\paragraph{The model.} An oxide of area $A$ and thickness $d$ is divided into cubic cells of side $a_0$, forming $N=A/a_0^2$ columns of $n=d/a_0$ cells. Each cell is independently defective with probability $\lambda$, and one fully defective column breaks the device. We assume $\lambda=t/\tau$ for stress times $t\le\tau$, with $\tau$ independent of geometry. Let $t_*$ be the time at which the failed fraction $F$ reaches $1-e^{-1}$, or 63\,\%. We seek $M$, the mean number of defects per device at $t_*$, with generation continuing in failed devices.

For a SiON transistor with $d=2$~nm and $A=0.05$~$\mu$m$^2$, an assumed $a_0=1$~nm gives $n=2$ and $N=50000$. All numerical results belong to this model.

\paragraph{A wrong attempt.} The following argument is wrong. ``The fatal path has $n$ defects, so at breakdown the device holds
\begin{equation}
M_{\mathrm w}=n. \label{eq:slip}
\end{equation}
These are spread over $nN$ cells, so
\begin{equation}
\lambda_{\mathrm w}=\frac{M_{\mathrm w}}{nN}=\frac1N,\qquad t_{\mathrm w}=\frac{\tau}{N}. \label{eq:wrong}
\end{equation}
Our transistor therefore fails with 2 defects.''

\paragraph{The symptom.} The thickness has dropped out of the lifetime in \eqref{eq:wrong}, although a longer column is harder to fill. To check, note that a given column is complete with probability $\lambda^n$. The probability of at least one complete column cannot exceed the sum over columns:
\begin{equation}
F(\lambda_{\mathrm w})\le N\lambda_{\mathrm w}^n=N^{1-n}.
\end{equation}
At most 0.002\,\% of our transistors have failed when 63\,\% were supposed to.

\paragraph{The faulty line.} It is \eqref{eq:slip}. Having $n$ defects is necessary, but they suffice only if they share a column. Defects arrive at random positions, and those in incomplete columns count towards $M$ too.

\paragraph{The mended derivation.} The device survives if all $N$ independent columns are incomplete:
\begin{equation}
1-F=(1-\lambda^n)^N.
\end{equation}
Setting this equal to $e^{-1}$ and multiplying the resulting probability by the number of cells gives
\begin{equation}
\lambda_*=\left(1-e^{-1/N}\right)^{1/n},\qquad M=nN\lambda_*. \label{eq:full}
\end{equation}
For $N\gg1$, $1-e^{-1/N}\simeq1/N$, so
\begin{equation}
\boxed{M\simeq nN^{1-1/n}}. \label{eq:result}
\end{equation}
Since $x-x^2/2\le1-e^{-x}\le x$ for $x=1/N$, the value \eqref{eq:full} lies below \eqref{eq:result} by a fraction of at most $1/(2N)$.

The mean number of defects in complete columns is $nN\lambda_*^n\simeq n$. This is the part that the wrong attempt counted.

\paragraph{The one-defect limit.} For $n>1$, \eqref{eq:result} grows with area as $A^{1-1/n}$. For $n=1$,
\begin{equation}
M=N\left(1-e^{-1/N}\right)\longrightarrow1\qquad(N\to\infty).
\end{equation}
Each defect is now a complete column, so the first one breaks the device, whatever its area. Here \eqref{eq:slip} agrees with \eqref{eq:result}, so a check at $n=1$ cannot expose the slip.

The number of defects at breakdown stays at one for $n=1$, but for thicker oxides it climbs with area, with slope $1-1/n$ on logarithmic axes. The curves show $M$ from \eqref{eq:full} against $A$ for $n=1$, 2 and 3, with $a_0=1$~nm held fixed. The wrong attempt gives the flat line $M_{\mathrm w}=2$ for our thickness, which lies far below the $n=2$ curve at $A=0.05$~$\mu$m$^2$ and falls further behind as the area grows.

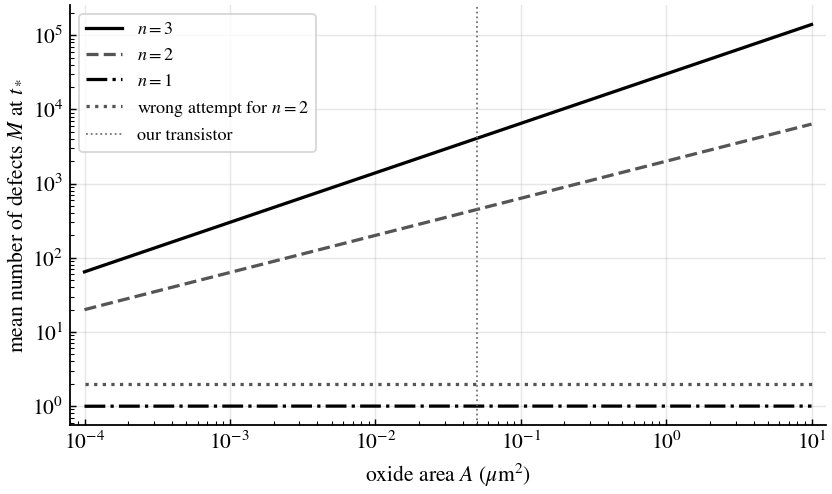

\paragraph{The size of the error.} For our transistor, \eqref{eq:full} gives $\lambda_*=0.447\,\%$ and $M=447$ instead of 2. On average 445 of these defects sit in incomplete columns. With $t_*=\tau\lambda_*$, the attempt underestimates both count and lifetime by the factor
\begin{equation}
\frac{M}{M_{\mathrm w}}=\frac{t_*}{t_{\mathrm w}}=N\lambda_*\simeq N^{1-1/n}=224.
\end{equation}
An area 100 times larger raises $M$ to 4472 and the error factor to 2236.